# Peltier and Thomson heats in the total power of a device

## The local heat release

A steady current $I$ flows along a one-dimensional conductor from terminal A to terminal B. The terminals are of the same metal, and a bath holds both at $T_0$. The sides are insulated, no light is emitted, and junctions have no electrical or thermal resistance.

Let $\varphi$ be the electrochemical potential of the electrons divided by their charge, $V=\varphi_A-\varphi_B$ the terminal voltage, and $S$ the Seebeck coefficient. For a slice of resistance $dR$, linear transport gives

$$-d\varphi=I\,dR+S\,dT. \tag{1}$$

With Kelvin's relation for the Peltier coefficient, $\Pi=ST$, the energy current is $I(\varphi+ST)+H$, where $H$ is the conducted heat current. In the steady state the energy current is constant along the conductor.

**Predict:** how much heat $dH$ does a slice release?

Inserting (1) into $dH=-I\,d(\varphi+ST)$ gives

$$dH=I^2\,dR-IT\,dS. \tag{2}$$

The first term is Joule heat. The second is Peltier heat where $S$ jumps at a junction, and Thomson heat where $S$ varies with temperature.

## A model with one free temperature

The current passes through a tungsten plug, junction 1, a cube of n-type silicon, and junction 2 with the tungsten terminal B. Junction 2 is at $T_0$, and junction 1 is at $T_1=T_0+\theta$. The plug and the silicon have constant resistances with sum $R=R_p+R_s$. Their thermal conductances link junction 1 to the bath in parallel, so $K=K_p+K_s$.

Take $S_W$ constant in the tungsten, and in the silicon take

$$S=S_W+s_0+\beta\,(T-T_0).$$

**Predict:** do the two Peltier heats and the Thomson heat add to zero?

By (2), the junctions release

$$P_1=-IT_1(s_0+\beta\theta),\qquad P_2=IT_0s_0,$$

and the Thomson heat in the silicon is

$$P_T=-I\int_{T_1}^{T_0}\beta T\,dT=I\beta\left(T_0\theta+\tfrac12\theta^2\right).$$

In the sum, the terms containing $T_0$ cancel and leave

$$P_1+P_2+P_T=-I\left(s_0\theta+\tfrac12\beta\theta^2\right). \tag{3}$$

The three heats cancel if the junctions are equally warm. Equal terminal temperatures do not ensure this.

**Predict:** what supplies the remainder?

Integrate (1) from A to B. The constant $S_W$ drops out because the path starts and ends at $T_0$:

$$V=IR+V_S,\qquad V_S=-\left(s_0\theta+\tfrac12\beta\theta^2\right). \tag{4}$$

The remainder (3) is $IV_S$, the work the source does against the Seebeck voltage.

## Solving the model

As a rule of the model, each segment delivers half of its Joule and Thomson heat to each of its ends. The balance at junction 1 is then

$$K\theta=\tfrac12I^2R+P_1+\tfrac12P_T. \tag{5}$$

This is the quadratic $c_2\theta^2+c_1\theta=c_0$, with

$$c_2=\tfrac34I\beta,\qquad c_1=K+I\left(s_0+\tfrac12\beta T_0\right),\qquad c_0=\tfrac12I^2R-IT_0s_0.$$

For $c_1>0$ and a positive discriminant, the root that vanishes at zero current is

$$\theta=\frac{2c_0}{c_1+\sqrt{c_1^2+4c_2c_0}}.$$

**Predict:** how much heat $Q$ reaches the bath?

The bath receives the conducted heat $K\theta$, the other halves of the distributed heats, and $P_2$:

$$Q=K\theta+\tfrac12I^2R+\tfrac12P_T+P_2. \tag{6}$$

Substituting (5), then (3) and (4), gives $Q=I^2R+IV_S=IV$.

## Numbers

Let $T_0$ be 300 K and the cube edge $\ell$ be 1000 nm. The thermal conductivity $\kappa$ of silicon is 130 W/(m K), a compiled value (Ioffe Institute). The following parameters are assumed, so the results belong to the model:

- silicon resistivity $\rho$ = 0.01 Ω cm;
- $s_0$ = −0.4 mV/K and $\beta$ = −0.0004 mV/K²;
- $R_p$ = 0.1 Ω and $K_p$ = 0.07 mW/K.

With $R_s=\rho/\ell$ and $K_s=\kappa\ell$, we get $R$ = 100.1 Ω and $K$ = 0.200 mW/K.

**Predict:** does $Q$ exceed the Joule heat for both directions of the current?

| Quantity | $I$ = 10 mA | $I$ = −10 mA |
|---|---|---|
| $\theta$ (K) | 31.8 | 18.6 |
| $P_1$ (mW) | 1.369 | -1.298 |
| $P_2$ (mW) | -1.200 | 1.200 |
| $P_T$ (mW) | -0.040 | 0.023 |
| $P_1+P_2+P_T$ (mW) | 0.129 | -0.075 |
| $I^2R$ (mW) | 10.010 | 10.010 |
| $Q$ from (6) (mW) | 10.139 | 9.935 |
| $IV$ from (4) (mW) | 10.139 | 9.935 |

In both columns junction 1 is warmer than the bath and $V_S$ is positive. Thus $Q$ exceeds $I^2R$ for the positive current and falls below it for the negative one, while equalling $IV$ in both.

**Predict:** can a nonzero current make (3) vanish?

Setting $c_0=0$ gives $I_*=2T_0s_0/R$, here −2.40 mA. At this current, Peltier cooling at junction 1 removes its share of the Joule heat. Then $\theta=0$, $P_T=0$ and $P_2=-P_1$ = 0.288 mW.

The plot below shows the net Peltier heat, the Thomson heat and their sum at small currents, with $T_0$ = 300 K and the other parameters as above. The Thomson heat offsets only part of the net Peltier heat, so the sum vanishes only at $I=0$ and $I=I_*$, where $\theta=0$. Between these currents junction 1 is colder than the bath and $IV_S$ is positive, so $Q$ falls below $I^2R$ only for $I<I_*$.

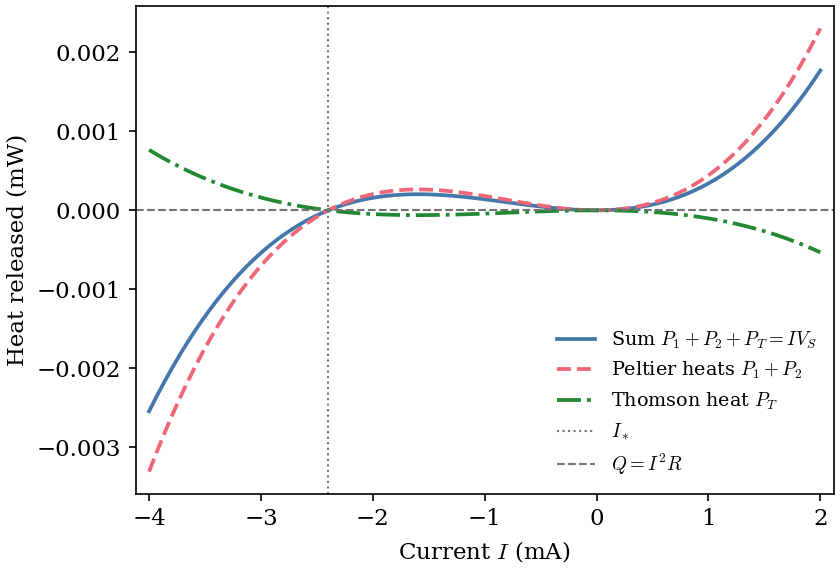

## The general statement

Now let $S$ depend on position and temperature in any way, and integrate (2) by parts. The Peltier and Thomson heats sum to

$$-I\int_A^B T\,dS=IV_S-I\,(T_BS_B-T_AS_A),\qquad V_S=\int_A^B S\,dT.$$

Adding the Joule heat and using (1) gives

$$Q=H_B-H_A=IV-I\,(T_BS_B-T_AS_A).$$

For terminals of the same metal at the same temperature, the heat $IST$ carried in at A equals that carried out at B. Therefore

$$\boxed{Q=IV,\qquad P_{\text{Peltier}}+P_{\text{Thomson}}=IV_S=IV-I^2R.}$$

Equations (3) and (4) are the model's instance of this result, which needs no rule for sharing heat between the ends of a segment. The Peltier and Thomson heats require no correction to $IV$, because $V$ already contains $V_S$. At nonzero current they sum to zero if and only if $V_S=0$. This holds for a homogeneous silicon segment between tungsten leads when both junctions are at $T_0$, however warm its interior: $S$ is then a function of $T$ alone in each segment, and each integral $\int S\,dT$ has equal limits.